# Stefan flow in transport-limited deposition from silane

## Problem

Silicon is deposited by the surface reaction

$$\mathrm{SiH_4(g)\rightarrow Si(s)+2\,H_2(g)}$$

from silane in hydrogen at $T$ = 1200 K and $p$ = 10 kPa. The silane mole fraction in the bulk gas is $x_b$ = 0.2. Use the following model, to which all numerical results belong.

- A planar gas film of assumed thickness $d$ = 2 cm separates the bulk gas from the surface. Transport across it is steady and one-dimensional.
- The gas is an ideal binary mixture at uniform $T$ and $p$, with no gas-phase reaction. Its diffusion coefficient has the assumed value $D$ = 70 cm²/s at every composition.
- The surface is treated as stationary and perfectly consuming, so the silane mole fraction there is zero.
- The solid has an assumed density of $\rho_s$ = 50 atoms per nm³.

**(a)** Derive the deposition flux $J$ when each precursor molecule releases $n$ molecules of the carrier gas.

**(b)** Evaluate $J$ and the growth rate for silane, and compare $J$ with the estimate from diffusion alone.

**(c)** Find the gas velocity and the composition at mid-film.

**(d)** Up to what $x_b$ does the estimate from diffusion alone exceed $J$ by at most 1 percent?

## Solution

### Step 1. Balance the fluxes

Let $z$ run from the surface ($z=0$) to the bulk gas ($z=d$), and let $x(z)$ be the precursor mole fraction. The molar fluxes $N_A$ of precursor and $N_B$ of carrier count as positive away from the surface, while $J>0$ counts precursor consumed per unit area and time.

> **Predict.** Is the total molar flux through the film zero?

In a steady state without gas-phase reaction, each flux is independent of $z$. The surface stoichiometry fixes the values:

$$N_A=-J,\qquad N_B=nJ,\qquad N_A+N_B=(n-1)J.$$

For $n>1$ the gas therefore moves away from the surface. This is the Stefan flow. Its molar-average velocity is $v=(n-1)J/c$, where $c=p/(RT)$ is the total molar concentration and $R$ is the gas constant.

### Step 2. Add convection to diffusion

> **Predict.** Does this flow raise or lower the deposition flux?

Fick's law for a binary mixture gives the flux relative to the molar-average motion, so

$$N_A=-cD\frac{dx}{dz}+x\,(N_A+N_B).$$

Inserting the fluxes of Step 1 gives

$$cD\frac{dx}{dz}=J\,[1+(n-1)x].$$

Diffusion must supply the surface and also replace the precursor that the flow carries outward. Separate the variables and use $x(0)=0$ and $x(d)=x_b$:

$$\int_0^{x_b}\frac{dx}{1+(n-1)x}=\frac{Jd}{cD}.$$

For $n>1$ the answer to (a) is

$$\boxed{J=\frac{cD}{(n-1)d}\,\ln[1+(n-1)x_b]}$$

Without the convective term, the same integration gives $J_0=cDx_b/d$. With $u=(n-1)x_b$, the ratio is

$$f=\frac{J}{J_0}=\frac{\ln(1+u)}{u}=\int_0^1\frac{ds}{1+us}.$$

The integrand decreases as $u$ grows, so $f$ falls steadily from 1: the flow lowers the flux. For small $u$, $f=1-u/2+O(u^2)$. Thus $J$ tends to $J_0$ for small $x_b$ and equals it for $n=1$.

### Step 3. Put in the numbers

> **Predict.** For silane, $n=2$ and $u=x_b$. Use the expansion of $f$ to estimate the reduction before reading on.

The first-order estimate is a reduction of 10 percent. The full calculation runs as follows:

- $c$ = (10000 Pa)/(8.314 J mol⁻¹ K⁻¹ × 1200 K) = 1.002 mol/m³
- $cD/d$ = (1.002 mol/m³ × 0.0070 m²/s)/(0.020 m) = 0.3508 mol m⁻² s⁻¹
- $J_0=(cD/d)\,x_b$ = 0.0702 mol m⁻² s⁻¹
- $J=(cD/d)\ln(1+x_b)$ = 0.0640 mol m⁻² s⁻¹

Hence $f$ = 0.912, a reduction of 8.8 percent.

Each silane molecule leaves one silicon atom. The molar volume of the model solid is the Avogadro constant divided by $\rho_s$, or $V_m$ = 1.20 × 10⁻⁵ m³/mol. The growth rate is

$G=JV_m$ = 7.70 × 10⁻⁷ m/s = 46.2 µm/min.

### Step 4. Find the velocity and the profile

The Stefan velocity is $v=J/c$ = 6.38 cm/s, directed away from the surface.

> **Predict.** Is the mole fraction at mid-film above or below $x_b/2$?

Stop the integration of Step 2 at height $z$ and insert $J$. This gives $\ln[1+(n-1)x]=(z/d)\ln(1+u)$, or

$$x(z)=\frac{(1+u)^{z/d}-1}{n-1}.$$

This exponential profile is convex, so it lies below the straight line between its end points. For silane, $x(d/2)=\sqrt{1+x_b}-1$ = 0.0954, compared with $x_b/2$ = 0.100.

As a check, take the balance at $z=d$. Diffusion brings in $(1+u)J$ = 0.0767 mol m⁻² s⁻¹ and convection carries out $uJ$ = 0.0128 mol m⁻² s⁻¹. Their difference is $J$.

### Step 5. Bound the dilute range

> **Predict.** If a relative excess $\varepsilon=J_0/J-1$ is tolerated, how large may $u$ be?

To first order $J_0/J=1+u/2$, so the limit is $u\approx2\varepsilon$. Solving

$$\frac{u}{\ln(1+u)}=1+\varepsilon$$

numerically for $\varepsilon$ = 0.01 gives $u$ = 0.0201. Since $f$ decreases with $u$, the estimate $J_0$ meets the tolerance for bulk gas containing up to 2.01 percent silane. At the given $x_b$ = 0.2 it exceeds $J$ by 9.7 percent.

The flux $J$ starts out along the straight line $J_0$ and bends ever further below it as the bulk gas gets richer in silane and the Stefan flow grows. Both are plotted against $x_b$ for $n=2$ and $cD/d$ = 0.3508 mol m⁻² s⁻¹, with the end of the dilute range and the given composition marked. For pure silane, $x_b=1$, the estimate from diffusion alone is too high by 44 percent.

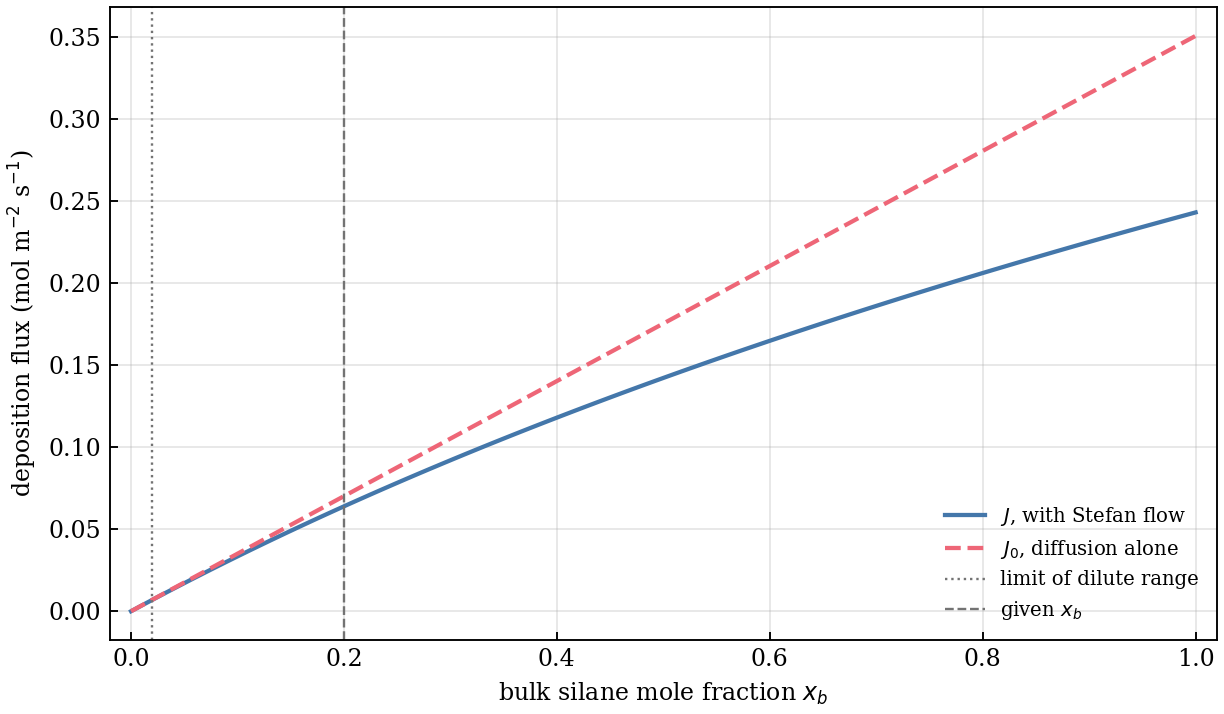

